# Square-root grain coarsening from coalescing boundary traces

**Conventions.** A vertical section through a directionally solidified silicon ingot is described by a height $h$ above the nucleation plane and a lateral coordinate $x$. Grain boundaries appear in the section as traces $x_i(h)$. The model rests on four premises.

1. Each trace makes a lateral random walk without drift, with variance $2Dh$ after a rise $h$.
2. Different traces move independently until they touch.
3. Two traces that touch merge into one. The grain between them ends there, and the two outer grains differ in orientation, so one boundary remains.
4. The merged trace walks on with the same $D$. No new grains nucleate, and the section is laterally unbounded.

The mean grain width $w(h)$ is the reciprocal of the number of traces per unit lateral length. Its value at $h=0$ is $w_0$, taken as finite and positive. A single grain width is called a gap $g$, and $\langle\cdot\rangle$ is the average over the gaps at $h=0$, so $\langle g\rangle=w_0$. The goal is the law

$$w(h)\simeq\sqrt{2\pi Dh}\qquad (h\to\infty).$$

## Problem 1. One trace and one gap

A trace hops by $+a$ or $-a$ along $x$, each with probability $\Gamma$ per unit height. Find $D$ and its unit. Find the distribution of the displacement as $a\to0$ at fixed $D$, and the variance of the separation of two independent traces when contact is ignored.

**Solution.** The mean number of hops in a rise $h$ is $2\Gamma h$. Hops are independent, have zero mean and contribute $a^2$ each to the variance:

$$\operatorname{Var}x=2\Gamma a^2h=2Dh,\qquad D=\Gamma a^2 .$$

$\Gamma$ is a reciprocal length, so $D$ is a length. Height plays the part that time plays in ordinary diffusion.

For hops with Poisson statistics the characteristic function of the displacement is

$$\langle e^{ikx}\rangle=\exp\!\left[2\Gamma h(\cos ka-1)\right].$$

Put $\Gamma=D/a^2$ and expand $\cos ka-1=-k^2a^2/2+O(a^4)$. The limit is $\exp(-Dhk^2)$, the characteristic function of a Gaussian with variance $2Dh$.

With contact ignored, the separation is the difference of two independent displacements plus its starting value. The variances add:

$$\operatorname{Var}(x_2-x_1)=4Dh .$$

The separation therefore diffuses with coefficient $2D$. This doubling enters the final prefactor.

## Problem 2. Survival of a pair

Two traces start a distance $g$ apart. Find the probability $S(g,h)$ that they are still separate at height $h$.

**Solution.** Let $q(y,h)\,dy$ be the probability that the traces have not touched and that their separation lies in $dy$ at $y>0$. From Problem 1,

$$\frac{\partial q}{\partial h}=2D\frac{\partial^2q}{\partial y^2},\qquad q(0,h)=0,\qquad q(y,0)=\delta(y-g).$$

The condition at $y=0$ removes pairs on contact. Subtract the image source at $-g$:

$$q(y,h)=\frac{e^{-(y-g)^2/8Dh}-e^{-(y+g)^2/8Dh}}{\sqrt{8\pi Dh}} .$$

Both terms solve the diffusion equation, they cancel at $y=0$, and the image source lies outside $y>0$. Integrate over $y>0$. The first term gives the Gaussian weight above $-g$ measured from its centre, the second the weight above $+g$. Their difference is the weight between $-g$ and $g$:

$$S(g,h)=\operatorname{erf}\!\left(\frac{g}{\sqrt{8Dh}}\right).$$

For $h\to0$ this tends to 1. For $h\to\infty$ it tends to 0, so every pair merges eventually with probability 1.

## Problem 3. From one pair to the whole section

Many traces interact, because each can merge with neighbours on both sides. Show that the mean width nevertheless follows from $S$ alone:

$$w(h)=\frac{w_0}{\left\langle\operatorname{erf}\!\left(g/\sqrt{8Dh}\right)\right\rangle}.$$

**Solution.** Give the traces at $h=0$ the labels $0,1,\dots,N$ from left to right. A merged trace carries all labels that have reached it.

*Step 1: blocks.* Traces cannot cross without touching, and they merge when they touch. The labels on any one trace at height $h$ thus form an unbroken block such as $4,5,6$.

*Step 2: counting.* Walk through the labels from left to right. A new trace begins at each neighbouring pair $(i,i+1)$ whose members sit on different traces. Hence

$$\text{number of traces}=1+\text{number of neighbouring pairs still separate}.$$

*Step 3: the law of a pair.* Follow labels $i$ and $i+1$ up to their own contact. Until then they sit on two different traces. By the premises these move independently with the same $D$, whatever further labels they carry. A merger of label $i$ with label $i-1$ leaves the law of the pair $(i,i+1)$ unchanged. The probability that the pair is still separate is therefore $S(g_i,h)$ from Problem 2.

*Step 4: the average.* Expectation values add even when the events are correlated:

$$\langle\text{number of traces}\rangle=1+\sum_{i=0}^{N-1}S(g_i,h).$$

The traces span a length that approaches $Nw_0$ in ratio as $N\to\infty$, because the end traces shift by an rms amount $\sqrt{2Dh}$ that does not grow with $N$. Division gives the trace density

$$\frac1{w(h)}=\frac{\langle S(g,h)\rangle}{w_0},$$

which is the stated formula. It holds at every height, not just at large $h$.

**Two starts.** For equal grains, $g=w_0$:

$$w_{\rm eq}(h)=\frac{w_0}{\operatorname{erf}(w_0/\sqrt{8Dh})}.$$

For boundaries placed at random, the gaps have the density $e^{-g/w_0}/w_0$. With $z=\sqrt{2Dh}/w_0$ and $t=g/w_0$,

$$\langle S\rangle=\int_0^\infty e^{-t}\operatorname{erf}\!\left(\frac{t}{2z}\right)dt
=\frac{1}{z\sqrt\pi}\int_0^\infty e^{-t-t^2/4z^2}\,dt
=e^{z^2}\operatorname{erfc}(z).$$

The second form comes from integration by parts, the third from completing the square. Thus

$$w_{\rm ran}(h)=\frac{w_0}{e^{z^2}\operatorname{erfc}(z)} .$$

The function erf is concave for positive argument. Jensen's inequality then gives $\langle\operatorname{erf}(g/\sqrt{8Dh})\rangle\le\operatorname{erf}(w_0/\sqrt{8Dh})$. At given $w_0$, $D$ and $h$, equal starting grains yield the smallest mean width.

## Problem 4. The square-root law

Show that $w/\sqrt{2\pi Dh}\to1$ for every start with finite mean gap. Find on which side the limit is approached, and bound the deviation.

**Solution.** Write $u=g/\sqrt{8Dh}$ and

$$\operatorname{erf}(u)=\frac{2u}{\sqrt\pi}\,\varphi(u),\qquad \varphi(u)=\frac1u\int_0^ue^{-t^2}dt .$$

$\varphi$ is the mean of $e^{-t^2}$ between 0 and $u$. It lies between 0 and 1 and tends to 1 as $u\to0$. Insert this in the result of Problem 3:

$$\frac{\sqrt{2\pi Dh}}{w(h)}=\frac{\sqrt{2\pi Dh}}{w_0}\left\langle\frac{2g\,\varphi(u)}{\sqrt{\pi}\sqrt{8Dh}}\right\rangle=\frac{\langle g\,\varphi(u)\rangle}{w_0}.$$

As $h\to\infty$, $\varphi(u)\to1$ for each fixed $g$. Since $g\varphi\le g$ and $\langle g\rangle=w_0$ is finite, dominated convergence allows the limit inside the average. The right side tends to $\langle g\rangle/w_0=1$, hence

$$\boxed{\,w(h)\simeq\sqrt{2\pi Dh}\,}$$

The starting width has cancelled. A finer start has more pairs per unit length, and each pair is less likely to survive in the same proportion.

*Side.* From $\varphi\le1$ follows $w(h)\ge\sqrt{2\pi Dh}$ at every height. The limit is approached from above.

*Size of the deviation.* From $e^{-t^2}\ge1-t^2$ follows $\varphi(u)\ge1-u^2/3$, so

$$1-\frac{\langle g^3\rangle}{24\,w_0Dh}\;\le\;\frac{\sqrt{2\pi Dh}}{w(h)}\;\le\;1 .$$

Equal grains have $\langle g^3\rangle=w_0^3$, which makes the subtracted term $w_0^2/(24Dh)$. Random boundaries have $\langle g^3\rangle=6w_0^3$, which makes it $w_0^2/(4Dh)$. The deviation is thus small in both cases when $Dh\gg w_0^2$.

## Problem 5. A second route, and the spread of widths

Take the hopping model of Problem 1 with a boundary on every lattice site at $h=0$. Let $E_n(h)$ be the probability that $n$ given consecutive sites hold no boundary. Find its equation, take $a\to0$, and obtain the mean and the distribution of the grain width.

**Solution.** Hops inside the interval do not change whether it is empty. Two kinds of event do.

- *Loss.* The $n$ sites are empty and the site next to one end is occupied. This has probability $E_n-E_{n+1}$ per end, and the boundary hops in at rate $\Gamma$.
- *Gain.* The last site at one end is occupied and the other $n-1$ are empty. This has probability $E_{n-1}-E_n$ per end, and the boundary hops out at rate $\Gamma$. If it lands on an occupied site it merges there, and the interval is still left empty.

With two ends,

$$\frac{dE_n}{dh}=2\Gamma\,(E_{n-1}-2E_n+E_{n+1}),\qquad E_0=1 .$$

*Check on a ring of three sites.* Let $P_k$ be the probability of $k$ boundaries. Hops take three boundaries to two at rate $6\Gamma$ and two to one at rate $2\Gamma$. Here $E_1=(P_2+2P_1)/3$, $E_2=P_1/3$ and $E_3=0$. The direct count gives $dE_1/dh=\Gamma(2P_3+\tfrac23P_2)$. The right side of the equation for $n=1$ gives the same, by $P_1+P_2+P_3=1$.

*Continuum limit.* With $x=na$ and $D=\Gamma a^2$,

$$\frac{\partial E}{\partial h}=2D\frac{\partial^2E}{\partial x^2},\qquad E(0,h)=1,\qquad E(x,0)=0\ \text{for }x>0 .$$

The bounded solution is

$$E(x,h)=\operatorname{erfc}\!\left(\frac{x}{\sqrt{8Dh}}\right).$$

*Mean.* A short interval $dx$ holds a boundary with probability $dx/w$, so

$$\frac1w=-\left.\frac{\partial E}{\partial x}\right|_{x=0}=\frac{2}{\sqrt\pi\sqrt{8Dh}}=\frac1{\sqrt{2\pi Dh}} .$$

This agrees with Problem 4. For this dense start, with $w_0\to0$, the law holds at every $h>0$.

*Distribution.* $E(x)-E(x+dx)$ is the probability that a length $x$ is empty and the adjoining $dx$ holds a boundary. It equals $dx/w$ times the probability that the grain ending at that boundary is wider than $x$. Therefore

$$P(g>x)=-w\frac{\partial E}{\partial x}=e^{-x^2/8Dh}=\exp\!\left(-\frac{\pi x^2}{4w^2}\right).$$

Height enters through $w$ alone: in units of the mean, the distribution keeps its shape.

*Restart.* Use the section at height $h_1$ as a new start for Problem 3 and grow on to $h_2$. Let $s^2=8Dh_1$ and $c^2=8D(h_2-h_1)$. Integration by parts gives

$$\left\langle\operatorname{erf}\frac gc\right\rangle=\frac{2}{c\sqrt\pi}\int_0^\infty e^{-x^2/s^2-x^2/c^2}dx=\frac{s}{\sqrt{s^2+c^2}}=\sqrt{\frac{h_1}{h_2}} .$$

Hence $w(h_2)=w(h_1)\sqrt{h_2/h_1}$. The pair count and the empty-interval result fit together.

## Problem 6. A silicon ingot section nucleated with sub-millimetre grains

A model silicon ingot section starts with mean grain width $w_0=$ 0.5 mm. Its traces have an assumed rms lateral displacement $\sigma=$ 1.4 mm after an assumed rise $L=$ 50 mm. Find $D$, the mean width up to a height of 200 mm, and the height at which the mean width reaches 3 mm. Find also the number of grains across a stretch of 800 mm at the top, and the share of narrow grains there.

**Solution.** *Wandering coefficient.* From $\sigma^2=2DL$,

$$D=\frac{\sigma^2}{2L},$$

which is 19.6 µm. Inserted in the square-root law this gives

$$w\simeq\sigma\sqrt{\frac{\pi h}{L}} .$$

At a given height the asymptotic width is proportional to $\sigma$. All widths below are results of the model with the assumed $\sigma$ and $L$.

*Mean width.* The table compares the asymptotic law with the two starts of Problem 3, both with the same $w_0$.

| $h$ (mm) | $\sqrt{2\pi Dh}$ (mm) | equal grains (mm) | random boundaries (mm) |
|---|---|---|---|
| 5 | 0.785 | 0.869 | 1.08 |
| 50 | 2.48 | 2.51 | 2.62 |
| 200 | 4.96 | 4.98 | 5.04 |

In each row the values rise from left to right, as the inequalities of Problems 3 and 4 demand. At the top the excess over the square-root law is 0.27 % for equal grains and 1.5 % for random boundaries. At the lowest height in the table the random start exceeds it by 38 %: there the section still remembers how it was nucleated.

The approach to the square-root law from above, derived in Problem 4, is plotted here as mean width against height on logarithmic axes, with $w_0=$ 0.5 mm and $D=$ 19.6 µm held fixed. Low in the section both starts stay near $w_0$, far above the square-root law. Higher up both curves close in on it, equal grains sooner than random boundaries.

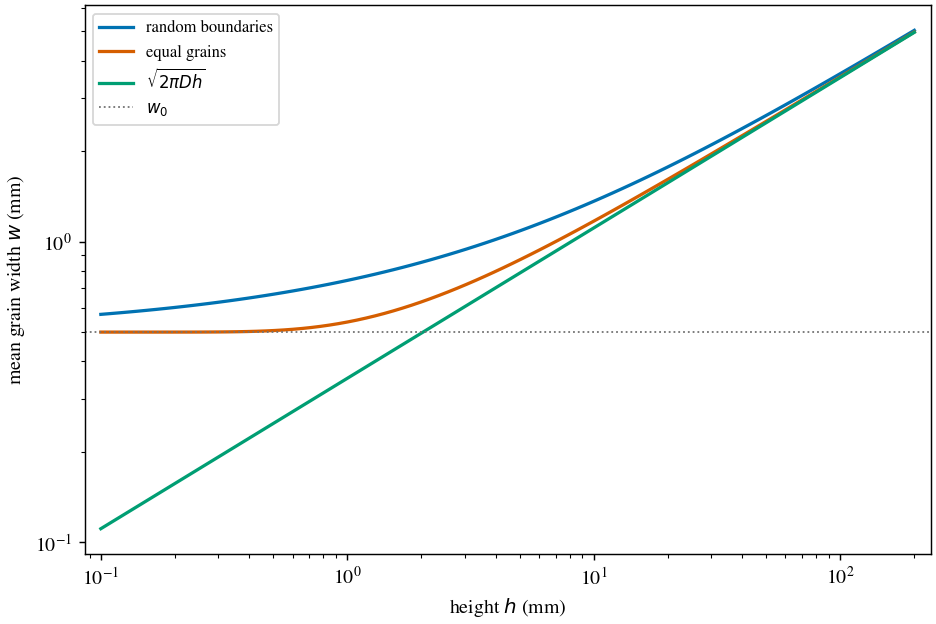

*Height for a target width.* Inverting the law gives

$$h=\frac{w^2}{2\pi D},$$

or 73.1 mm for a mean width of 3 mm. Since $w(h)\ge\sqrt{2\pi Dh}$, every start allowed by the premises has reached the target by this height. Equal grains of width $w_0$ reach it at 72.0 mm. Doubling the target width makes the asymptotic height four times as large.

*Number of grains.* A stretch of length $W$ holds $W/w$ boundaries on average. For equal starting grains and $W=$ 800 mm this is 1600 at the nucleation plane and 161 at the top. The ratio of the two, 0.100, is the probability that two traces which started as neighbours are still separate.

*Narrow grains.* The dense-start distribution of Problem 5 at the top height gives the share of grains narrower than $x$ as

$$1-\exp\!\left(-\frac{x^2}{8Dh}\right).$$

For $x=$ 1 mm this is 3.14 %. These grains are few because a narrow gap is soon closed by the contact of its two boundaries.

**Result.** For independent traces with lateral variance $2Dh$ that merge on contact, the mean grain width tends to $\sqrt{2\pi Dh}$. In the model ingot section this is 4.96 mm at a height of 200 mm.